The range of the electron–electron interaction can be recovered from either solid curve in Fig. 1 without using the dashed one. We studied a model chain in which two electrons a distance $r$ apart interact with energy $Ue^{-r/\lambda}$, where $U$ is the strength and $\lambda$ the range. In a periodic supercell of length $L$, an electron also meets every image of its partner, repeated at intervals of $L$. Halfway between neighbouring images, the contributions from left and right balance, so the minimum lies at $x_{\min}=L/2$, whatever the range. Added together, the rising and falling exponentials give

$$V(x)=V_{\min}\cosh\!\left(\frac{x-x_{\min}}{\lambda}\right),\qquad \cosh u=\frac{e^{u}+e^{-u}}{2}.$$

The position of the minimum therefore reveals the supercell length, and the height of the wall beside it then reveals the range.

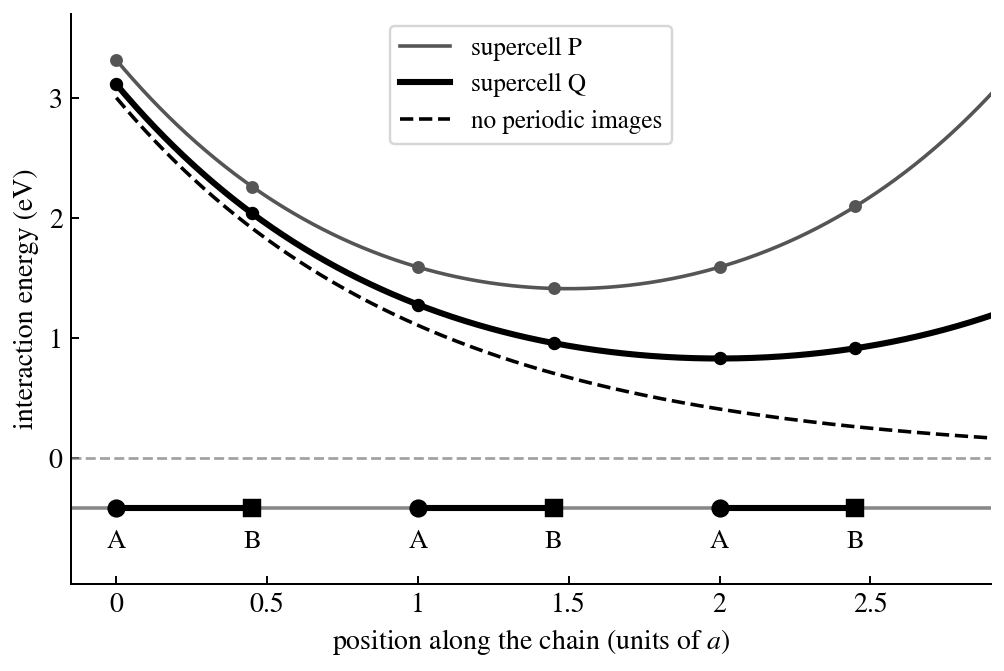

**Figure 1.** Calculated interaction energy between an electron on the A site at the origin and a second electron at position $x$, for two periodic supercells (solid) and for a single pair without images (dashed). Dots on the solid curves mark the site positions. The chain is drawn below, with circles for A, squares for B and thick black links joining the two sites of one cell; $a$ is the cell length.

For supercell P, the dots above the second and third A sites are level, which places the minimum midway between these sites. The curve falls from 3.3 eV at the origin to 1.4 eV at its lowest point, a ratio of 2.36. Since $\cosh 1.50\approx2.36$, the range is $\lambda=x_{\min}/1.50$. For supercell Q, the minimum lies directly above a site, and the ratio is $3.1/0.83\approx3.73$, which gives $\lambda=x_{\min}/1.99$. With the two positions read from the axis, both quotients come to one cell length within reading accuracy. The shallower well of P thus reflects closer images, not a longer-ranged interaction.

The strength follows from the same two heights. Summing over all images gives $V_{\min}=U/\sinh(L/2\lambda)$, and the identity $\cosh^2u-\sinh^2u=1$ then removes both length and range:

$$U=\sqrt{V(0)^2-V_{\min}^2}.$$

P gives $\sqrt{3.3^2-1.4^2}\approx3.0$ eV, and Q gives $\sqrt{3.1^2-0.83^2}\approx3.0$ eV. The dashed curve confirms both parameters: it starts at this height and, above the second A site, has dropped to about 1.1 eV, a fraction $1/e$ of its initial value. The minimum's position follows from symmetry, but extracting $\lambda$ and $U$ in this way relies on the exponential form of the interaction.